\textbf{Student:} You claim that a jet blowing on a flat wall cools a whole patch around its centre at one and the same rate. The gas flows outwards and picks up heat on the way, so it should cool worse and worse. Why doesn't it?

\textbf{Lecturer:} Because the outward flow speeds up in proportion to distance, and fresh gas comes down everywhere. I'll prove it from these premises. The flow is steady and laminar, and the gas is Newtonian with constant density $\rho$, kinematic viscosity $\nu$, conductivity $k$ and heat capacity $c_p$. Gravity, viscous heating and radiation are left out. The wall $y=0$ is flat, doesn't slip, and has the uniform temperature $T_w$. The gas arrives at $T_\infty$. Outside the viscous layer the velocity along the wall is
\begin{equation}
u_{\rm out}=a\,x ,\qquad a>0 ,
\end{equation}
with a constant strain rate $a$. For a slot jet, $x$ is the distance from the centre line; for a round jet, $x$ is the radius $r$. I write $s=1$ for the planar case and $s=2$ for the round one, so that both go through one derivation.

\textbf{Student:} Then what exactly is to be shown?

\textbf{Lecturer:} Define the heat transfer coefficient by $q=h\,(T_w-T_\infty)$, where $q$ is the heat flux from the wall into the gas. The claim is
\begin{equation}
h=C_s({\rm Pr})\,k\sqrt{\frac{a}{\nu}},\qquad {\rm Pr}=\frac{\nu\rho c_p}{k},
\end{equation}
with no $x$ in it, and with $C_s$ close to a constant times ${\rm Pr}^{2/5}$ for gases.

\textbf{Student:} Start with the velocity, then. You have two components and a pressure, and I see no reason for them to simplify.

\textbf{Lecturer:} Mass conservation reads
\begin{equation}
\frac{1}{x^{s-1}}\frac{\partial (x^{s-1}u)}{\partial x}+\frac{\partial v}{\partial y}=0 .
\end{equation}
The constants $a$ and $\nu$ form one length, $\sqrt{\nu/a}$. So I try
\begin{equation}
\eta=y\sqrt{\frac a\nu},\qquad u=a\,x\,f'(\eta),\qquad v=-s\sqrt{a\nu}\,f(\eta).
\end{equation}
The first term of the mass balance is $s\,a f'$, since $x^{s-1}u$ grows as $x^s$. The second is $-s\sqrt{a\nu}\,\sqrt{a/\nu}\,f'=-s\,a f'$. They cancel for every $f$.

\textbf{Student:} That's a guess. It may satisfy mass conservation and still violate the momentum equations.

\textbf{Lecturer:} Put it in and see. Along the wall, inertia per unit mass is
\begin{equation}
u\frac{\partial u}{\partial x}+v\frac{\partial u}{\partial y}=a^2x\left(f'^2-s f f''\right).
\end{equation}
In the viscous term the derivatives along the wall vanish. For $s=1$ this is $\partial^2u/\partial x^2=0$. For $s=2$ it is
\begin{equation}
\frac{\partial^2u}{\partial r^2}+\frac1r\frac{\partial u}{\partial r}-\frac{u}{r^2}=0+\frac{af'}{r}-\frac{af'}{r}=0 .
\end{equation}
What remains is $\nu\,\partial^2u/\partial y^2=a^2x f'''$. Far from the wall $f'=1$ and the derivatives of $f'$ vanish, so the pressure must supply $-\rho^{-1}\partial p/\partial x=a^2x$.

\textbf{Student:} Far from the wall, yes. Who says the same pressure gradient acts inside the layer?

\textbf{Lecturer:} The momentum equation across the wall does. There $v$ depends on $y$ alone, so
\begin{equation}
-\frac1\rho\frac{\partial p}{\partial y}=v\frac{dv}{dy}-\nu\frac{d^2v}{dy^2}.
\end{equation}
The right side contains no $x$, hence $\partial p/\partial x$ can't change with $y$. With $p_0$ the pressure at the stagnation point, the pressure is
\begin{equation}
p=p_0-\frac{\rho}{2}\left(a^2x^2+v^2\right)+\rho\nu\frac{dv}{dy},
\end{equation}
where $dv/dy=0$ at the wall. Both momentum equations hold in full, without a boundary-layer approximation, if
\begin{equation}
f'''+s f f''+1-f'^2=0,\qquad f(0)=f'(0)=0,\quad f'(\infty)=1 .
\end{equation}
The two wall conditions express no flow through the wall and no slip. I take the solution whose $f'$ rises monotonically from 0 to 1.

\textbf{Student:} Fine, the velocity is similar at all $x$. But my objection was about temperature.

\textbf{Lecturer:} Let the temperature depend on $\eta$ alone:
\begin{equation}
T=T_\infty+(T_w-T_\infty)\,\Theta(\eta),\qquad \Theta(0)=1,\quad\Theta(\infty)=0 .
\end{equation}
Both boundary conditions are free of $x$, because the wall and the arriving gas are isothermal. Then $\partial T/\partial x=0$, which removes convection and conduction along the wall. The energy equation becomes
\begin{equation}
v\frac{\partial T}{\partial y}=\frac{\nu}{\rm Pr}\frac{\partial^2T}{\partial y^2}
\quad\Longrightarrow\quad
\Theta''+s\,{\rm Pr}\,f\,\Theta'=0 .
\end{equation}
The factor $a$ has cancelled on both sides, and $x$ never appeared.

\textbf{Student:} You've hidden my objection. The gas carries more and more heat outwards. Where is it?

\textbf{Lecturer:} In the growing mass flow. Take the slot jet. Per unit length of slot, the excess enthalpy carried past position $x$ is
\begin{equation}
\rho c_p\int_0^\infty u\,(T-T_\infty)\,dy=\rho c_p (T_w-T_\infty)\,x\sqrt{a\nu}\int_0^\infty f'\Theta\,d\eta .
\end{equation}
It grows linearly in $x$, as it must if each strip of wall adds the same heat. The gas carries more heat because more gas flows, and its temperature profile stays the same. Integrating the equation for $\Theta$ over $\eta$, and the second term by parts, gives
\begin{equation}
-\Theta'(0)=s\,{\rm Pr}\int_0^\infty f'\Theta\,d\eta ,
\end{equation}
so for $s=1$ the wall flux and the carried heat balance exactly.

\textbf{Student:} I accept that. Now solve for the gradient.

\textbf{Lecturer:} The equation is of first order in $\Theta'$. Put
\begin{equation}
F(\eta)=\int_0^\eta f(\zeta)\,d\zeta,\qquad \Theta'(\eta)=\Theta'(0)\,e^{-s{\rm Pr}F(\eta)} .
\end{equation}
Integrate from the wall to infinity. The left side gives $\Theta(\infty)-\Theta(0)=-1$, hence
\begin{equation}
C_s({\rm Pr})\equiv-\Theta'(0)=\left[\int_0^\infty e^{-s{\rm Pr}F(\eta)}\,d\eta\right]^{-1}.
\end{equation}
The integral converges, since $f$ grows like $\eta$ and $F$ like $\eta^2/2$. Fourier's law at the wall now yields
\begin{equation}
h=-\frac{k}{T_w-T_\infty}\left.\frac{\partial T}{\partial y}\right|_{0}=C_s({\rm Pr})\,k\sqrt{\frac a\nu}.
\end{equation}
That is the uniform cooling rate.

\textbf{Student:} And the power of the Prandtl number? Nothing in that integral looks like ${\rm Pr}^{2/5}$.

\textbf{Lecturer:} It isn't an exact power. But its local exponent can be pinned down. With $E=e^{-s{\rm Pr}F}$, differentiate:
\begin{equation}
m({\rm Pr})=\frac{d\ln C_s}{d\ln{\rm Pr}}=\frac{s\,{\rm Pr}\int_0^\infty F E\,d\eta}{\int_0^\infty E\,d\eta}.
\end{equation}
Integrate the denominator by parts. The boundary term $\eta E$ vanishes at both ends, and so
\begin{equation}
\int_0^\infty E\,d\eta=s\,{\rm Pr}\int_0^\infty \eta f E\,d\eta .
\end{equation}
The exponent is thus an average comparison of $F$ with $\eta f$. I'll show that $2F\le\eta f\le3F$.

\textbf{Student:} For a function you haven't computed yet?

\textbf{Lecturer:} Its shape suffices. Since $f'$ rises from 0 to 1, we have $f\ge0$, $f''\ge0$ and $f'^2\le1$. The differential equation then gives $f'''\le0$. For the lower bound,
\begin{equation}
(\eta f-2F)'=\eta f'-f,\qquad (\eta f'-f)'=\eta f''\ge0 .
\end{equation}
Both expressions start from zero at the wall, so both stay non-negative. For the upper bound,
\begin{equation}
(\eta f-3F)'=\eta f'-2f,\quad(\eta f'-2f)'=\eta f''-f',\quad(\eta f''-f')'=\eta f'''\le0 .
\end{equation}
Again each starts from zero, so each stays non-positive. It follows that
\begin{equation}
\frac13\le m({\rm Pr})\le\frac12 .
\end{equation}
An exponent of 2/5 lies inside these bounds for both geometries.

\textbf{Student:} Bounds aren't a coefficient. I want the number.

\textbf{Lecturer:} For that we need $f$. Suppose $f_0$ is an approximation. Write $f=f_0+g$ in the differential equation and drop the terms quadratic in $g$. Collecting everything in $f_1=f_0+g$ leaves a linear problem:
\begin{equation}
f_1'''+s f_0f_1''+s f_0''f_1-2f_0'f_1'=s f_0f_0''-f_0'^2-1 .
\end{equation}
The dropped terms are $s\,g g''-g'^2$. I'll test $f_1$ with the full equation, which contains them.

\textbf{Student:} You still have a condition at infinity.

\textbf{Lecturer:} I impose $f'=1$ at $\eta=4$ and continue $f$ with slope 1 beyond it. Between 0 and 4 I use a polynomial that satisfies all three boundary conditions for any coefficients $c_m$:
\begin{equation}
f_1=\frac{\eta^2}{8}+\sum_{m=1}^{8}c_m\,\eta^2\left(t^m-1-m\right),\qquad t=\frac\eta2-1 .
\end{equation}
The factor $\eta^2$ takes care of the wall. At $\eta=4$ we have $t=1$, and the slope of each term in the sum is $-8m+8m=0$, while the first term has slope 1. The linear equation is imposed at the eight points
\begin{equation}
\eta_i=4q_i^2(3-2q_i),\qquad q_i=\frac{2i+1}{16},\quad i=0,\dots,7,
\end{equation}
which fixes the eight coefficients. The approximation I start from is
\begin{equation}
f_0=\eta-D+(D+\kappa\eta)\,e^{-b\eta},\qquad D=\frac{1+\kappa}{b},
\end{equation}
which also satisfies both wall conditions and has slope 1 at infinity. I take $b=9/4$, $\kappa=1/2$ for the slot and $b=8/3$, $\kappa=9/16$ for the round jet.

\textbf{Student:} How do I know that the polynomial solves the equation between those points?

\textbf{Lecturer:} Test it with an integral over the whole interval. The differential equation demands
\begin{equation}
f''(0)-f''(4)=\int_0^4\left(1-f'^2+s f f''\right)d\eta .
\end{equation}
Put $f_1$ in for $f$. For the slot the left side is 1.232 and the right side 1.232; for the round jet they are 1.312 and 1.311. The sides agree within one part in a thousand. Now insert $f_1$ in the formula for $C_s$. The results are:

\begin{center}
\begin{tabular}{ccccc}
Pr & slot, $C_1$ & $C_1(1)\,{\rm Pr}^{2/5}$ & round, $C_2$ & $C_2(1)\,{\rm Pr}^{2/5}$\\
\hline
1 & 0.570 & 0.570 & 0.762 & 0.762\\
0.85 & 0.535 & 0.535 & 0.717 & 0.714\\
0.7 & 0.496 & 0.495 & 0.665 & 0.661
\end{tabular}
\end{center}

The last row belongs to a model gas with the assumed Prandtl number 0.7. At all tabulated points the power law agrees with the integral within one per cent.

\textbf{Student:} Three points don't make a range.

\textbf{Lecturer:} The bounds on $m$ cover what lies between. For ${\rm Pr}<1$, integrate $m$ from Pr to 1 on the logarithmic scale. This gives
\begin{equation}
{\rm Pr}^{1/10}\le\frac{C_s({\rm Pr})}{C_s(1)\,{\rm Pr}^{2/5}}\le{\rm Pr}^{-1/15}.
\end{equation}
From ${\rm Pr}=0.7$ up to 1 the ratio therefore stays between 0.965 and 1.02, whatever happens between the rows. The local exponents at ${\rm Pr}=1$, from the integral for $m$, are 0.389 for the slot and 0.378 for the round jet. We can write
\begin{equation}
h_{\rm slot}\simeq 0.570\,k\,{\rm Pr}^{2/5}\sqrt{\frac a\nu},\qquad
h_{\rm round}\simeq 0.762\,k\,{\rm Pr}^{2/5}\sqrt{\frac a\nu}.
\end{equation}

\textbf{Student:} Why is the round jet better at the same $a$? The velocity along the wall is the same function of distance.

\textbf{Lecturer:} Mass conservation. In the round flow the gas spreads in two directions, so outside the layer the downward velocity increases with height at the rate $2a$ instead of $a$. Using the round coefficient for a slot with the same $a$ and the model gas would overstate $h$ by 34\,\%.

\textbf{Student:} My jet comes out of a slot 1 mm wide, along a laser diode bar. I know its speed, and nobody gives me $a$.

\textbf{Lecturer:} Then let's derive $a$. Take a planar jet of speed $U$ and width $B$ that falls on the wall from far away. Outside the viscous layer treat it as inviscid and irrotational, with the surrounding gas at rest, at uniform pressure and not mixing with the jet. By Bernoulli's theorem the speed on the free edges is $U$. Let $Z=x+iy$, let $W=\phi+i\psi$ be the complex potential, and define
\begin{equation}
\omega=\frac{u-iv}{U}=\frac1U\frac{dW}{dZ}.
\end{equation}
On the wall $\omega$ is real, and on the free edges $|\omega|=1$. The flow fills the upper half of the unit disc. The jet arrives at $\omega=i$ and leaves at $\omega=\pm1$. The potential is
\begin{equation}
W=\frac{UB}{\pi}\ln\frac{1+\omega^2}{1-\omega^2}.
\end{equation}

\textbf{Student:} You pulled that out of a hat.

\textbf{Lecturer:} So check it against the boundary conditions. For real $\omega$ between $-1$ and 1, $W$ is real, so the wall is the streamline $\psi=0$. On the edge put $\omega=e^{i\alpha}$ with $0<\alpha<\pi$. The fraction becomes $i\cot\alpha$, and its logarithm has the imaginary part $\pi/2$ for $\alpha<\pi/2$ and $-\pi/2$ for $\alpha>\pi/2$. The edges are thus the streamlines $\psi=\pm UB/2$. The flux between them is $UB$, which at the speed $U$ means a width $B$. At $\omega=i$ the potential $\phi$ tends to $-\infty$, and at $\omega=\pm1$ to $+\infty$, so the gas runs in the right direction.

\textbf{Student:} Good. And the strain rate?

\textbf{Lecturer:} Invert the definition of $\omega$:
\begin{equation}
\frac{dZ}{d\omega}=\frac{1}{U\omega}\frac{dW}{d\omega}=\frac{4B}{\pi(1-\omega^4)} .
\end{equation}
With $Z=0$ at the stagnation point, integration gives
\begin{equation}
Z=\frac{2B}{\pi}\left(\operatorname{artanh}\omega+\arctan\omega\right)
=\frac{4B}{\pi}\left(\omega+\frac{\omega^5}{5}+\dots\right).
\end{equation}
On the wall $\omega=u/U$. To first order $u=\pi Ux/(4B)$, which means
\begin{equation}
a=\frac{\pi}{4}\frac UB .
\end{equation}

\textbf{Student:} To first order. The edge of my bar isn't at first order.

\textbf{Lecturer:} The next term is of fifth order, which helps. Let the face of the bar be as wide as the slot, so that its edge lies at $x=B/2$. Solving the full relation there gives $u/U=0.3909$, while the linear law gives 0.3927. The velocity falls short by 0.47\,\%. All terms of the series are positive, so $x/u$ grows with $x$, and the relative shortfall is smaller everywhere inside. The premise $u_{\rm out}=ax$ holds across the face to better than one per cent.

How far out can you trust the linear law? The plot shows the velocity along the wall just outside the viscous layer, from the full relation and from $u=ax$; in units of $U$ and $B$ the curves are the same for every speed and slot width. They are hard to tell apart as far as the edge of the face, and farther out the full velocity bends away below the straight line.

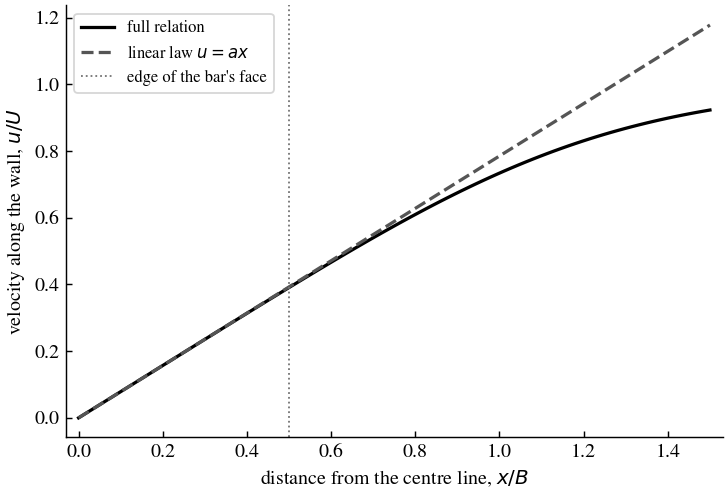

\textbf{Student:} Then give me the cooling rate.

\textbf{Lecturer:} The slot width is $B=1$ mm. The gas is a model for air with assumed properties: $k=0.026$ W/(m\,K), $\nu=16$ mm$^2$/s and the Prandtl number 0.7 from the table. The jet speed is assumed to be 10 m/s. The strain rate is
\begin{equation}
a=\frac{\pi U}{4B}=7850\ {\rm s^{-1}} .
\end{equation}
The viscous length is $\sqrt{\nu/a}=45.1$ \textmu m, less than a tenth of the slot width, so the layer sits in the near-wall part of the jet. The Reynolds number $UB/\nu$ is 625, and laminar flow remains a premise. With the value of $C_1$ from the integral,
\begin{equation}
h=C_1k\sqrt{\frac a\nu}=286\ {\rm W/(m^2\,K)} .
\end{equation}
The power law gives 285 W/(m$^2$\,K), within one per cent of it.

\textbf{Student:} How much heat is that for the bar?

\textbf{Lecturer:} Assume a face of length $\ell=10$ mm along the slot, set flush in a carrier at the same temperature, and ignore the ends of the slot. Let the face be 40 K hotter than the jet, again an assumed value. Because $h$ is uniform, no integration over the face is needed:
\begin{equation}
Q=h\,B\,\ell\,(T_w-T_\infty)=114\ {\rm mW}.
\end{equation}

\textbf{Student:} And if I need twice that from the same face?

\textbf{Lecturer:} Combine the two results. At fixed gas properties and slot width $h\propto\sqrt{U/B}$, so doubling $h$ takes four times the speed, 40 m/s, provided the flow stays laminar. The heat removed doubles at the same temperature difference, and it's still drawn evenly from the whole face.